Appendix. Response of flicker noise to oxide thickness, mobility and trap type

Question

A model n-channel 4H-SiC MOSFET has near-interface oxide traps and operates at small drain bias V_D. How does its relative drain-current noise S_Id/I_D² respond when
(a) the oxide thickness is halved at fixed overdrive V,
(b) the oxide thickness is halved at fixed channel charge Q = C_ox V per area,
(c) the mobility μ is doubled by weakening scattering that does not involve the traps,
(d) the acceptor-like traps (neutral when empty) are replaced by donor-like ones (neutral when filled)?
All other parameters, including V and μ, are held unless stated.

The noise law

Spectral densities are one-sided, and q > 0. The traps are independent, with density N_t per volume and energy, uniform in depth z and energy. Their charge is counted as lying at the interface. A trap with occupation probability p has variance p(1 − p) and the spectrum 4p(1 − p)τ/[1 + (2πfτ)²]. Integration over energy gives ∫p(1 − p)dE = kT. Tunnelling sets τ = τ₀ exp(z/λ), so dz = λ dτ/τ. For times spread so widely about 1/(2πf) that the limits may be taken as 0 and ∞, the depth integral is

∫ 4λ dτ/[1 + (2πfτ)²] = λ/f.

An excess δn of trapped electrons per area shifts the flat-band voltage by δV_fb = qδn/C_ox. Hence

S_Vfb = q² kT λ N_t/(W L C_ox² f).

For acceptor-like traps the same electrons add scattering, δ(1/μ) = αqδn with α > 0, so δμ/μ = −αμC_ox δV_fb. Since I_D is proportional to μ, both contributions lower the current:

δI_D/I_D = −(g_m/I_D + αμC_ox) δV_fb,
S_Id/I_D² = (g_m/I_D)² (1 + αμC_ox I_D/g_m)² S_Vfb.

With I_D = (W/L)μC_ox V V_D and μ independent of V, g_m/I_D = 1/V. Then

S_Id/I_D² = [q² kT λ N_t/(W L f)] (1/Q + αμ)².

Prediction by reasoning

(a) Q doubles. The number term 1/Q halves while the mobility term αμ stays, so the noise falls, but to more than 1/4.
(b) Neither term changes, so the noise stays the same. The smaller S_Vfb is offset by the larger g_m/I_D and the larger C_ox in the scattering term.
(c) The mobility term doubles and the number term stays. The noise rises, by a factor below 4.
(d) Capture now neutralises a scatterer, so αμ enters with a minus sign. The two terms oppose each other and the noise falls.

Calculation

The conditions are T = 300 K, f = 10 Hz, W = 100 µm, L = 10 µm, oxide thickness 50 nm and V = 5 V. The assumed parameters are relative oxide permittivity 3.9, N_t = 10¹⁹ cm⁻³ eV⁻¹, λ = 0.1 nm, μ = 20 cm²/(V s) and α = 10⁵ V s/C.

They give S_Vfb = 1.39 × 10⁻¹⁰ V²/Hz and S_Id/I_D² = 1.59 × 10⁻¹¹ Hz⁻¹. The ratio of the mobility term to the number term is x = αμQ = 0.691. The noise is multiplied by

(a) [(1/2 + x)/(1 + x)]² = 0.496
(b) 1
(c) [(1 + 2x)/(1 + x)]² = 1.98
(d) [(1 − x)/(1 + x)]² = 0.0335

The signs and bounds agree with the reasoning. These sizes belong to the model device, since x rests on the assumed α, μ and permittivity.

How would the four responses change if x were different? The plot shows the factors (a) to (d), which depend on x alone, with the model device marked at x = 0.691. As x grows, (a) climbs from near 1/4 towards 1 and (c) from near 1 towards 4, while (d) falls to zero at x = 1, where the two terms cancel, and then rises again towards 1.

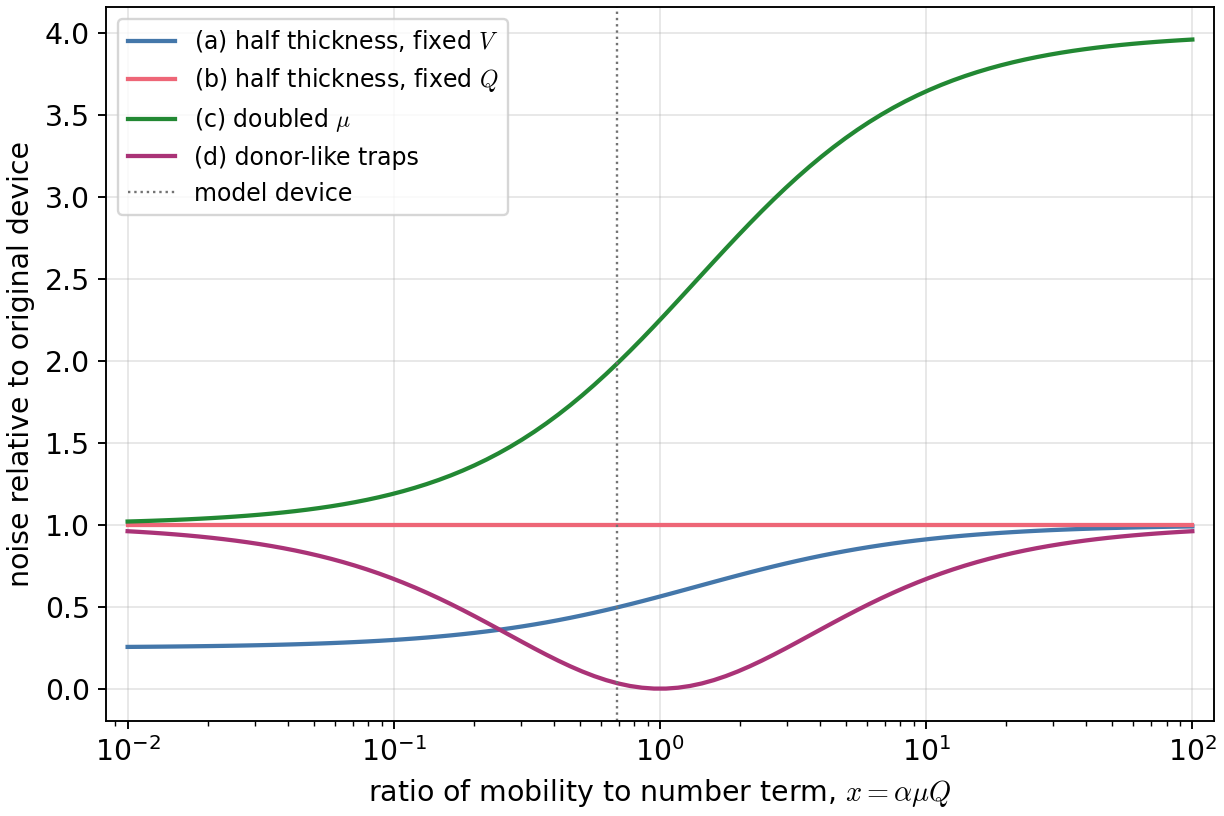

